# The two-level Schottky anomaly with unequal degeneracies

A set of independent centres with two energy levels has a heat capacity that vanishes at low and at high temperature and passes through a single maximum in between. This peak is the Schottky anomaly. We derive it from the canonical ensemble for arbitrary degeneracies of the two levels, find the position and height of the maximum, and evaluate the result for a model of phosphorus donors in silicon in a magnetic field.

## 1. Premises and notation

The results hold at every temperature $T>0$ under four premises.

1. **Two levels.** Each centre has a lower level of energy $0$ containing $g_0$ states and an upper level of energy $D>0$ containing $g_1$ states. It has no other states.
2. **Fixed gap.** The gap $D$ does not depend on temperature. The external parameters that set it, such as volume and magnetic field, are held fixed in every temperature derivative.
3. **Independent, localised centres.** A fixed number $N$ of identical centres occupy distinct sites, and the total energy is the sum of their individual energies.
4. **Canonical equilibrium.** The centres are in equilibrium with a heat bath at temperature $T$, so that a microstate of energy $E$ has a probability proportional to $e^{-\beta E}$. Here $\beta=1/kT$ and $k$ is the Boltzmann constant.

We use the dimensionless variables

$$
r=\frac{g_1}{g_0},\qquad x=\frac{D}{kT}=\beta D .
$$

The ratio $r$ is the upper degeneracy divided by the lower one, and large $x$ means low temperature. The energy $U$, entropy $S$ and heat capacity $C$ are quoted **per centre**. The values for the whole set are $N$ times as large.

## 2. Partition function and populations

A microstate is a list $(s_1,\dots,s_N)$ that names the state of the centre on each site. By premise 3 its energy is $\varepsilon_{s_1}+\dots+\varepsilon_{s_N}$, where each $\varepsilon_s$ is $0$ or $D$. The Boltzmann factor is therefore a product, and the sum over microstates factorises:

$$
Z_N=\sum_{s_1}\cdots\sum_{s_N}\;\prod_{i=1}^{N}e^{-\beta\varepsilon_{s_i}}
=\Big(\sum_s e^{-\beta\varepsilon_s}\Big)^{N}=z^N .
$$

There is no factor $1/N!$, because exchanging two different states between two distinct sites produces a different microstate.

The single-centre sum $z$ runs over states, so each level enters as many times as it has states:

$$
z=g_0+g_1e^{-\beta D}=g_0\left(1+re^{-x}\right). \tag{1}
$$

To find the probability that a chosen centre is in state $s$, we sum the probability of a microstate over the states of the other $N-1$ centres. This cancels $N-1$ factors of $z$ and leaves $e^{-\beta\varepsilon_s}/z$. Adding the $g_1$ equal probabilities of the upper states gives the population $p$ of the upper level:

$$
p=\frac{g_1e^{-x}}{z}=\frac{re^{-x}}{1+re^{-x}},\qquad
1-p=\frac{1}{1+re^{-x}} . \tag{2}
$$

The ratio of the two populations is thus $p/(1-p)=re^{-x}$. As $T\to0$, $p$ tends to $0$. As $T\to\infty$, it tends to $r/(1+r)=g_1/(g_0+g_1)$, the value at which all states are equally probable.

The later steps need the derivative of $p$. The quotient rule applied to (2) gives

$$
\frac{dp}{dx}
=\frac{-re^{-x}\left(1+re^{-x}\right)+r^2e^{-2x}}{\left(1+re^{-x}\right)^2}
=-\frac{re^{-x}}{\left(1+re^{-x}\right)^2}
=-p(1-p). \tag{3}
$$

This is negative, so the upper population rises monotonically with temperature.

## 3. Energy and heat capacity

Differentiating $z$ with respect to $\beta$ brings down a factor $-\varepsilon_s$ in each term. The mean energy per centre is therefore

$$
U=-\frac{\partial\ln z}{\partial\beta}=\frac{g_1De^{-\beta D}}{z}=Dp . \tag{4}
$$

With the external parameters fixed no work is done, so the heat absorbed equals the change of $U$ and $C=dU/dT$. By premise 2 the temperature enters (4) through $x$ alone, and $dx/dT=-x/T$. The chain rule and (3) give

$$
C=D\,\frac{dp}{dx}\,\frac{dx}{dT}=\frac{D}{T}\,x\,p(1-p).
$$

Since $D/T=kx$, the result is

$$
\boxed{\;\frac{C}{k}=x^2\,p(1-p)=\frac{r\,x^2e^{-x}}{\left(1+re^{-x}\right)^2}\;} \tag{5}
$$

The degeneracies enter (5) through their ratio, so multiplying $g_0$ and $g_1$ by a common factor leaves $C$ unchanged. The choice of energy zero also drops out: adding a constant $\varepsilon_0$ to both levels multiplies $z$ by $e^{-\beta\varepsilon_0}$, which adds $\varepsilon_0$ to $U$ and nothing to $dU/dT$.

The factor $p(1-p)$ measures the energy fluctuations of a centre. Its energy is $D$ with probability $p$ and $0$ otherwise, so $\langle\varepsilon^2\rangle=D^2p$ and

$$
\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2=D^2p-D^2p^2=D^2p(1-p).
$$

Dividing by $kT^2$ reproduces (5). This is the canonical fluctuation relation $C=\left(\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2\right)/kT^2$ for the two-level centre.

## 4. Low and high temperature

We write $a\simeq b$ when $a/b\to1$ in the stated limit.

**Low temperature.** For $x\to\infty$ at fixed $r$, the term $re^{-x}$ tends to zero and the denominator of (5) tends to 1:

$$
\frac{C}{k}\simeq r\left(\frac{D}{kT}\right)^2e^{-D/kT}. \tag{6}
$$

The exponential falls faster than $x^2$ grows, so $C\to0$. The upper level empties, and the energy variance vanishes with its population.

**High temperature.** For $x\to0$ the exponentials tend to 1:

$$
\frac{C}{k}\simeq\frac{r}{(1+r)^2}\left(\frac{D}{kT}\right)^2 . \tag{7}
$$

Again $C\to0$, now because the populations approach their limiting values and further heating changes the energy less and less.

The coefficient $r/(1+r)^2$ is unchanged when $r$ is replaced by $1/r$. The leading high-temperature term therefore does not distinguish which level is the more degenerate. The low-temperature form (6), whose prefactor is $r$ itself, does.

## 5. The maximum

### Existence and uniqueness

At fixed $D$, the variable $x$ is a monotonic function of $T$, so we may maximise with respect to $x$. Because $C$ is positive, we may also maximise its logarithm,

$$
\ln\frac{C}{k}=\ln r+2\ln x-x-2\ln\left(1+re^{-x}\right).
$$

By (2), the derivative of $\ln(1+re^{-x})$ is $-p$. The logarithmic slope is then

$$
f(x)=\frac{d}{dx}\ln\frac{C}{k}=\frac{2}{x}-1+2p , \tag{8}
$$

and by (3) its own derivative is

$$
f'(x)=-\frac{2}{x^2}-2p(1-p)<0 .
$$

The function $f$ is continuous and strictly decreasing. It tends to $+\infty$ as $x\to0$ and to $-1$ as $x\to\infty$. It therefore has a single zero $x_m$, where it changes from positive to negative. For every $r>0$ the heat capacity has one maximum and no other stationary point.

### Position and height

Setting $f(x_m)=0$ gives the populations at the peak:

$$
p_m=\frac12-\frac1{x_m},\qquad 1-p_m=\frac12+\frac1{x_m}. \tag{9}
$$

Their ratio equals $re^{-x_m}$ by (2). This yields the condition for the peak temperature $T_m$:

$$
\boxed{\;re^{-x_m}=\frac{x_m-2}{x_m+2},\qquad kT_m=\frac{D}{x_m}\;} \tag{10}
$$

Inserting (9) into (5) gives the height:

$$
\boxed{\;\frac{C_{\max}}{k}=x_m^2\left(\frac14-\frac1{x_m^2}\right)=\frac{x_m^2-4}{4}\;} \tag{11}
$$

The left side of (10) is positive, so $x_m>2$. Whatever the degeneracies, the peak lies at $kT_m<D/2$. By (9), fewer than half of the centres are in the upper level there.

### Dependence on the degeneracy ratio

Equation (10) is transcendental in $x_m$, but it gives $r$ explicitly:

$$
\ln r=x_m+\ln\frac{x_m-2}{x_m+2}. \tag{12}
$$

Its derivative is

$$
\frac{d\ln r}{dx_m}=1+\frac{1}{x_m-2}-\frac{1}{x_m+2}=\frac{x_m^2}{x_m^2-4}>0 .
$$

As $x_m$ runs from 2 to infinity, $r$ thus rises monotonically from 0 to infinity. With (10) and (11) it follows that, at fixed gap, **a larger $r$ moves the peak to lower temperature and makes it higher**.

The plot below shows the heat capacity (5) against $kT/D$ at fixed gap for $r=1/3$, 1, 2, 3 and 5. Each curve rises steeply to a single maximum, which lies to the left of the line $kT=D/2$, and then decays more slowly. From $r=1/3$ to $r=5$ the height $C_{\max}/k$ grows from 0.166 to 1.44, while the position $kT_m/D$ moves only from 0.463 to 0.320.

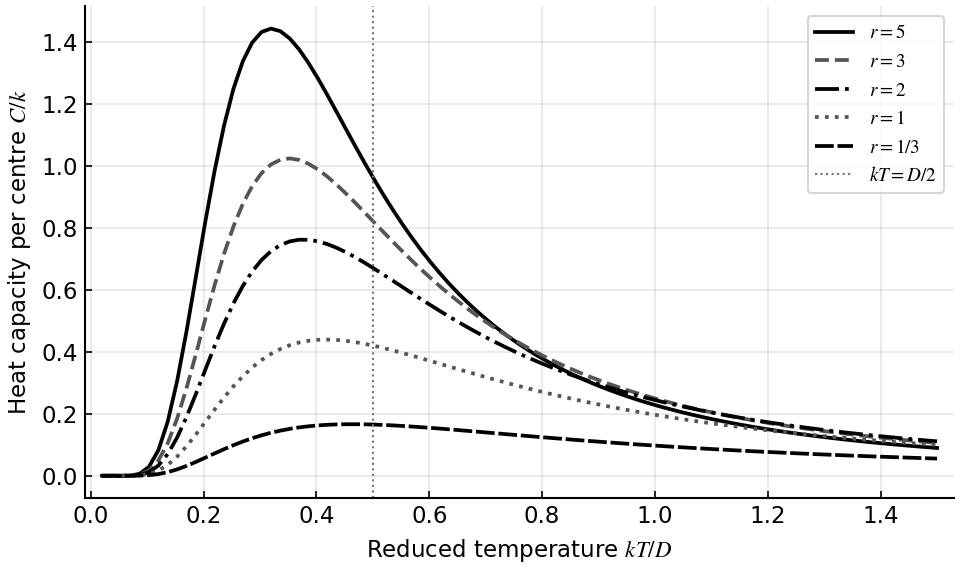

The two extremes follow from the same equations. For $r\to0$ we have $x_m\to2$. Dividing (11) by the value of $r$ from (10) gives $C_{\max}/(kr)=(x_m+2)^2e^{-x_m}/4$, and so

$$
kT_m\to\frac D2,\qquad \frac{C_{\max}}{k}\simeq4e^{-2}\,r .
$$

For $r\to\infty$ we have $x_m\to\infty$. The logarithm on the right of (12) then vanishes, so that $x_m-\ln r\to0$ and

$$
kT_m\simeq\frac{D}{\ln r},\qquad \frac{C_{\max}}{k}\simeq\frac{(\ln r)^2}{4}.
$$

For equal degeneracies, $r=1$, we insert (10) into $\tanh(x/2)=(1-e^{-x})/(1+e^{-x})$ and obtain the compact condition

$$
x_m\tanh\frac{x_m}{2}=2 . \tag{13}
$$

Solving (10) numerically and using (9) and (11) gives the following values.

| $r$ | $x_m$ | $kT_m/D$ | $p_m$ | $C_{\max}/k$ |
|---|---|---|---|---|
| 1/3 | 2.160 | 0.463 | 0.0370 | 0.166 |
| 1/2 | 2.228 | 0.449 | 0.0511 | 0.241 |
| 1 | 2.399 | 0.417 | 0.0832 | 0.439 |
| 2 | 2.655 | 0.377 | 0.123 | 0.762 |
| 3 | 2.845 | 0.351 | 0.149 | 1.02 |
| 5 | 3.125 | 0.320 | 0.180 | 1.44 |

### Recovering the parameters from a peak

Equations (10) and (11) can be inverted in closed form:

$$
x_m=2\sqrt{1+\frac{C_{\max}}{k}},\qquad
r=e^{x_m}\,\frac{x_m-2}{x_m+2},\qquad
D=x_m\,kT_m . \tag{14}
$$

The peak height per centre determines the degeneracy ratio, and the peak temperature then determines the gap.

## 6. Entropy and two sum rules

The Helmholtz free energy per centre is $-kT\ln z=U-TS$. With (1) and (4) this gives

$$
\frac Sk=\ln g_0+\ln\left(1+re^{-x}\right)+xp . \tag{15}
$$

Differentiating with the help of (3), we find $d(S/k)/dx=-p+p-xp(1-p)=-xp(1-p)$. Hence $T\,dS/dT=-x\,dS/dx=kx^2p(1-p)$, which is the heat capacity (5) again.

As $T\to0$, the last two terms of (15) vanish and $S\to k\ln g_0$. As $T\to\infty$, the product $xp$ vanishes and $S\to k\ln(g_0+g_1)$. Because $C/T=dS/dT$, the difference of these limits is the area under $C/T$. Likewise, the area under $C$ is the difference of the limits of $U=Dp$:

$$
\int_0^\infty\frac CT\,dT=k\ln(1+r),\qquad
\int_0^\infty C\,dT=\frac{r}{1+r}\,D . \tag{16}
$$

The first integral is independent of the gap. Changing $D$ therefore moves the anomaly along the temperature axis without changing the entropy it carries.

## 7. Illustration: phosphorus donors in silicon at 5 T

### The model

We model each neutral phosphorus donor as one electron of spin 1/2, bound in a single nondegenerate orbital at a fixed site. The electron spin is the sole degree of freedom of a model donor. The donors do not interact, and they are in equilibrium with the lattice, which serves as the heat bath. We take an assumed spin $g$-factor $g_s$ = 2 and an assumed donor density $n$ = 10¹⁶ cm⁻³. All the numbers below are results of this model.

In a field $B$ = 5 T the Zeeman energies are

$$
E_{m_s}=g_s\mu_BB\,m_s,\qquad m_s=\pm\tfrac12 ,
$$

where $\mu_B$ is the Bohr magneton and $m_s$ is the spin projection along the field in units of $\hbar$. The lower state has $m_s=-1/2$. By Section 3 we may move the energy zero to that state. The premises then hold with

$$
g_0=g_1=1,\qquad r=1,\qquad D=g_s\mu_BB .
$$

### The peak

The gap is $D$ = 0.579 meV, or $D/k$ = 6.72 K. Equation (13) has the root $x_m$ = 2.399, so the peak lies at $kT_m/D$ = 0.417, that is, at

$T_m$ = **2.80 K**, with height $C_{\max}/k$ = **0.439**.

At the peak a fraction $p_m$ = 0.0832 of the donors is in the upper spin state. Equations (2) and (5) give the course of the anomaly, with $nC$ the spin heat capacity per unit volume:

| $T$ (K) | $x$ | $p$ | $C/k$ | $nC$ (J m⁻³ K⁻¹) |
|---|---|---|---|---|
| 1 | 6.72 | 0.00121 | 0.0545 | 0.00752 |
| 2 | 3.36 | 0.0336 | 0.366 | 0.0506 |
| 2.80 (peak) | 2.40 | 0.0832 | 0.439 | 0.0606 |
| 5 | 1.34 | 0.207 | 0.296 | 0.0409 |
| 10 | 0.672 | 0.338 | 0.101 | 0.0139 |

Since $D$ is proportional to $B$ while $r$ stays fixed, the peak temperature rises with the field at 0.560 K per tesla and the height stays the same. By (16), the whole anomaly carries an entropy per unit volume of $nk\ln2$ = 0.0957 J m⁻³ K⁻¹ and an energy per unit volume of $nD/2$ = 0.464 J m⁻³.

### Separating the spins from the lattice

We describe the lattice as a Debye solid whose heat capacity does not depend on the field. Its Debye temperature is $\Theta$ = 645 K (compiled value for silicon, Råsander 2015), and its assumed atom density is $n_a$ = 5 × 10²² cm⁻³. At the peak $T_m/\Theta$ = 0.0043, so we use the Debye law for $T\ll\Theta$, which gives the heat capacity per unit volume as

$$
c_{\mathrm{lat}}=\frac{12\pi^4}{5}\,n_ak\left(\frac{T}{\Theta}\right)^3 .
$$

At $T_m$ this is 13.2 J m⁻³ K⁻¹, larger than the spin term by a factor of 218.

The total heat capacity per unit volume is $c(B,T)=c_{\mathrm{lat}}+nC$. At $B=0$ the two spin states have the same energy, so $U$ is constant and the spins contribute nothing. The lattice term therefore cancels in the difference

$$
c(B,T)-c(0,T)=nC ,
$$

which is the Schottky curve (5) with $r=1$, multiplied by $nk$. At 5 T this difference reaches its maximum of 0.0606 J m⁻³ K⁻¹ at 2.80 K.